Ramp-rate exponent of transient displacement

A 1 keV boron implant leaves excess interstitials stored in defects. During the ramp to a spike anneal these defects dissolve, and the interstitials they emit speed up boron diffusion until the store is empty. The question is how the transient part of Dt, the time integral of the boron diffusivity, depends on the ramp rate β. The case treated is a ramp of 50 °C/s to a spike at 1050 °C, compared with a slower ramp of 10 °C/s to the same peak.

1. Model and conventions

T is absolute temperature, with 0 °C at 273.15 K, k is Boltzmann's constant and all energies are positive. The ramp is T = T_0 + βt. A rate in °C/s has the same numerical value in K/s. The system is a model semiconductor with these premises:

(a) While defects remain, they hold the interstitial supersaturation at S = S_0 exp(E_c/kT). It falls as T rises.

(b) The product of interstitial diffusivity and equilibrium interstitial concentration is A_0 exp(−E_SD/kT).

(c) The defects lie at depth d. The surface keeps the interstitial concentration at equilibrium, the profile between defects and surface is linear, and the surface is the one sink. The flux to the surface is then A_0 exp(−E_SD/kT)(S − 1)/d, and S − 1 is replaced by S.

(d) Boron diffuses with S times its equilibrium diffusivity B_0 exp(−E_B/kT), and it stays in the region where the supersaturation equals S.

The areal density Q of stored interstitials therefore falls at the rate

−(dQ/dt) = R_0 exp(−E_r/kT), with R_0 = A_0 S_0/d and E_r = E_SD − E_c.

The enhanced boron diffusivity is

D = D_0 exp(−E_d/kT), with D_0 = B_0 S_0 and E_d = E_B − E_c.

The transient ends at the dissolution temperature T_f, where the store is empty. Equilibrium diffusion after that point is not counted in Dt.

Assumed parameters of the model:

E_SD = 4.9 eV, E_c = 1.3 eV, E_B = 3.5 eV
A_0 = 10²⁶ cm⁻¹ s⁻¹, S_0 = 0.002, B_0 = 1 cm²/s
d = 5 nm, initial Q = 10¹⁴ cm⁻², T_0 corresponding to 600 °C

They give E_r = 3.6 eV and E_d = 2.2 eV. All numerical results below belong to this model.

2. Wrong attempt

WRONG: this section contains an error, and its result is false.

The slower ramp gives Dt = 140 nm² in the model. The value at 50 °C/s is sought.

W1. Since dt = dT/β, the transient integral is Dt = (1/β) ∫ D(T) dT, taken from T_0 to T_f.

W2. Dissolution is thermally activated, so T_f is a property of the defects and is the same for every ramp.

W3. The integral in W1 then does not depend on β, and Dt ∝ 1/β.

W4. The ramp is 5 times faster, so Dt falls to 1/5 of its value, which is 28.0 nm².

WRONG RESULT: Dt ∝ 1/β, with Dt = 28.0 nm² at 50 °C/s.

3. The symptom

Count the interstitials. The number released between T_0 and any temperature T is

(R_0/β) ∫ exp(−E_r/kT′) dT′, taken from T_0 to T.

At the slower ramp this number reaches Q at 856.2 °C. The attempt uses the same end temperature for the faster ramp. The integral is then unchanged while the factor 1/β is 5 times smaller, so the faster ramp has released 1/5 of Q when it passes that temperature. The other 4/5 is still stored in defects, and these still hold the supersaturation up. The attempt stops the transient while most of its source remains, which contradicts the premise that the defects dissolve wholly.

4. The faulty line

The faulty line is W2. An activated rate has no fixed end temperature, because the end is set by the accumulated release. A faster ramp spends less time at each temperature, so it must climb higher to empty the same store. W1 is correct. W3 would follow from W2, and it falls with it.

5. Mended derivation

Step 1: the integral. Both the release and Dt need

J(E,T) = ∫ exp(−E/kT′) dT′, taken from T_0 to T.

Define G(E,T) = (kT²/E) exp(−E/kT). Differentiation gives

dG/dT = (1 + 2kT/E) exp(−E/kT).

Between T_0 and T the bracket lies between 1 and 1 + 2kT/E. Integration therefore gives

[G(E,T) − G(E,T_0)]/(1 + 2kT/E) ≤ J(E,T) ≤ G(E,T) − G(E,T_0).

To leading order in kT/E, and with the term at T_0 dropped, J(E,T) ≈ G(E,T). The dropped term is largest relative to G(E,T_f) for the smaller energy E_d and the slower ramp, where the ratio is 7.9 × 10⁻⁴.

Step 2: the end of dissolution. The release must equal the store:

βQ = R_0 J(E_r,T_f) ≈ R_0 (kT_f²/E_r) exp(−E_r/kT_f).

Here Q is the initial store. Solving for the exponential gives

exp(−E_r/kT_f) ≈ βQE_r/(R_0 kT_f²).

This is the relation that W2 ignored. Its logarithmic derivative gives the rise of the end temperature:

dT_f/d ln β ≈ T_f/(2 + E_r/kT_f) > 0.

Step 3: the transient Dt. From W1,

Dt = (D_0/β) J(E_d,T_f) ≈ (D_0/β)(kT_f²/E_d) exp(−E_d/kT_f).

Step 4: elimination of the exponential. Let θ = E_d/E_r. Then exp(−E_d/kT_f) is the power θ of exp(−E_r/kT_f), and step 2 gives

Dt ≈ (D_0/E_d) (QE_r/R_0)^θ (kT_f²)^(1−θ) β^(−(1−θ)).

The leading scaling is therefore

Dt ∝ β^(−(1 − E_d/E_r)),

up to the slowly varying factor T_f^(2(1−θ)).

The same result follows from a time scale. Near T_f the release takes place within a time of about τ = kT_f²/(E_r β). To empty the store in that time, the release rate at T_f must be Q/τ, which grows in proportion to β apart from the factor T_f². The diffusivity at T_f varies as the power θ of that rate. One factor β^(−1) from the shorter time and one factor β^θ from the higher temperature combine to β^(−(1−θ)).

Step 5: what sets the exponent. Inserting the definitions gives

1 − θ = (E_SD − E_B)/(E_SD − E_c).

With E_r and E_d positive, a faster ramp lowers Dt in the leading law if E_SD > E_B. The energy E_c cancels from the numerator and remains in the denominator. In the model θ = 0.611 and 1 − θ = 0.389, so the leading law is Dt ∝ β^(−0.389).

Step 6: the slowly varying factor. By step 2, T_f² contributes 2/(2 + E_r/kT_f) to a logarithmic derivative with respect to β. The factor T_f^(2(1−θ)) therefore changes the exponent by +2(1−θ)/(2 + E_r/kT_f), which is +0.021 at 50 °C/s. The exponent becomes −0.368.

The local exponent can also be found without the approximation J ≈ G. Differentiating βQ = R_0 J(E_r,T_f) and Dt = (D_0/β) J(E_d,T_f) with respect to T_f, and dividing, gives

d ln Dt/d ln β = −1 + [J(E_r,T_f)/J(E_d,T_f)] exp((E_r − E_d)/kT_f).

Its value at 50 °C/s is −0.369.

6. Size of the error at 50 °C/s

For numerical values J is evaluated in closed form. With Ei the exponential integral, an antiderivative of exp(−E/kT) is

T exp(−E/kT) + (E/k) Ei(−E/kT).

The balance βQ = R_0 J(E_r,T_f) is solved for T_f, and Dt = (D_0/β) J(E_d,T_f) follows:

At 10 °C/s: T_f = 856.2 °C, Dt = 140 nm².
At 50 °C/s: T_f = 904.9 °C, Dt = 77.3 nm².
Wrong attempt at 50 °C/s: Dt = 28.0 nm².

The end temperature rises by 48.6 °C. The correct Dt falls to 0.552 of its value at the slower ramp, not to 1/5. The leading power law alone gives 0.535, and with the factor T_f^(2(1−θ)) it gives 0.553.

The wrong attempt is too small by a factor of 2.76. In the leading law this factor is (β/β_ref)^θ, where β_ref is the ramp rate from which the scaling starts. The error grows with the ratio of the two rates.

The curve of the wrong attempt falls away from that of the full integrals as the ramp rate rises, while the leading law stays close to the full result. Plotted is the transient Dt against β, with both power laws started from the full value at 10 °C/s. The initial store Q = 10¹⁴ cm⁻², the starting temperature of 600 °C and the other model parameters are held fixed.

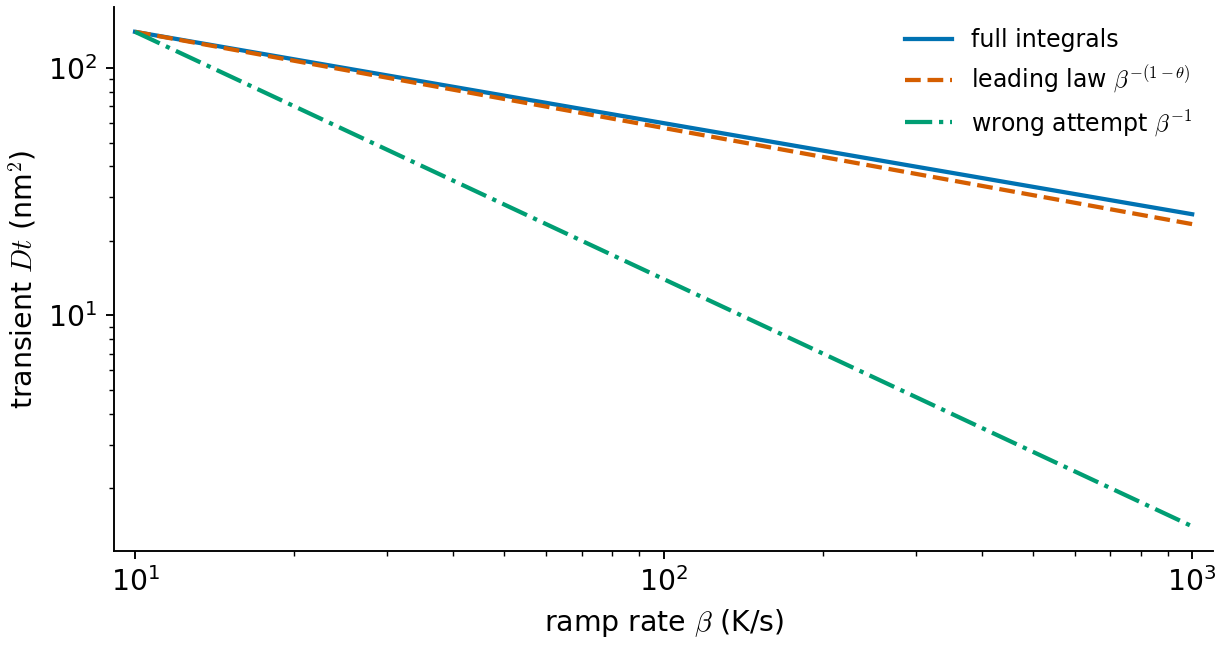

For diffusion in one dimension with a diffusivity that depends on time alone, the root-mean-square displacement is √(2Dt). At 50 °C/s it is 12.4 nm, while the wrong attempt gives 7.49 nm. The leading exponent of this length is half that of Dt, −(1−θ)/2 = −0.194.

The error also misleads a choice of ramp rate. Suppose the transient Dt at 50 °C/s is to be halved. The law 1/β asks for twice the rate. The leading law asks for a rate larger by the factor 2^(1/(1−θ)) = 5.94, which is 297 °C/s. At that rate the full integrals give 0.518 of the original Dt; the difference from 1/2 comes from the slowly varying factors.

7. Checks on the premises

Whole dissolution during the ramp requires T_f to lie below the peak temperature T_p. The balance in step 2 turns this into a limit on the rate:

β < (R_0/Q) J(E_r,T_p).

For the peak of 1050 °C the limit is 3060 °C/s. All three ramps used above lie below it. Beyond the limit some defects survive to the peak, and the derivation no longer applies.

Replacing S − 1 by S changes the flux by the fraction 1/S. Since S falls with temperature, this fraction is largest at T_f. At 50 °C/s it is 0.0014 there.

The result to carry forward has two parts: the ramp rate shortens the time at each temperature, and it raises the temperature at which the defects run out. The first alone gives β^(−1). Both together give β^(−(1 − E_d/E_r)).